Electrons trapped at a grain boundary raise a barrier for the electrons of the neighbouring grains. If the layer beside the boundary were completely empty of mobile electrons, the barrier would be $E_B$. Classical electrons at temperature $T$ leak back into the layer and raise it to $E$, which appears on both sides of

$$E=E_B+k_BT\left(1-e^{-E/k_BT}\right).$$

The simplest solver, substitution, inserts the current estimate on the right and takes the result as the next one. Newton's method follows the tangent instead. Both start here from $E_B$.

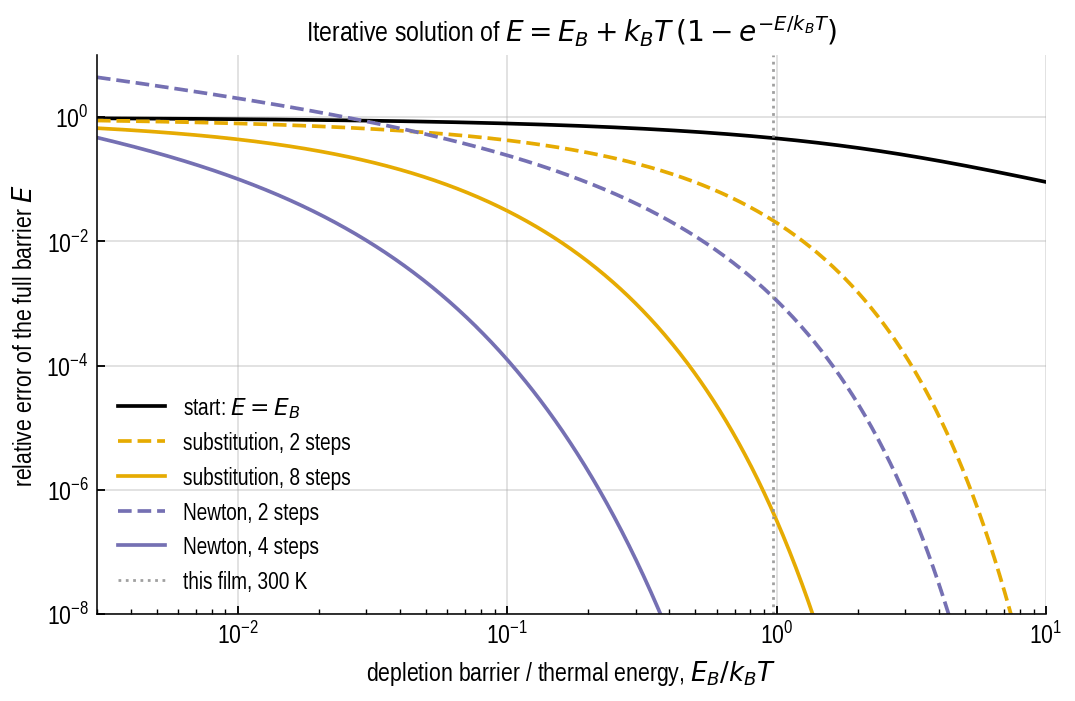

Follow the dotted line, which marks a model film at 300 K, down through the two yellow curves. Six substitutions separate them. Divide the lower error by the upper and take the sixth root: each step multiplies the error by about one sixth.

This factor has a physical meaning. Close to the solution, a small error is multiplied at each step by the derivative of the right-hand side, $e^{-E/k_BT}$. In the classical model, this is also the electron density at the boundary divided by that in the grain interior. The speed of the solver thus measures how empty the boundary is. Towards the right of the figure, few electrons remain there and substitution converges quickly. Towards the left, the factor approaches 1 and the yellow curves flatten out near the black one.

Newton's method escapes this fixed factor, since near the solution each new error is proportional to the square of the last. Its weakness is the start. From $E_B$, the first step always lands exactly on $E_B+k_BT$. For a strong barrier this is nearly the answer. For a weak one it is far too high, and the following steps only roughly halve the estimate until it nears the root. Hence the dashed blue curve rises above the black one at the left: two steps have made the estimate worse than none. There, a better start is the weak-barrier limit, $E\simeq\sqrt{2k_BT\,E_B}$.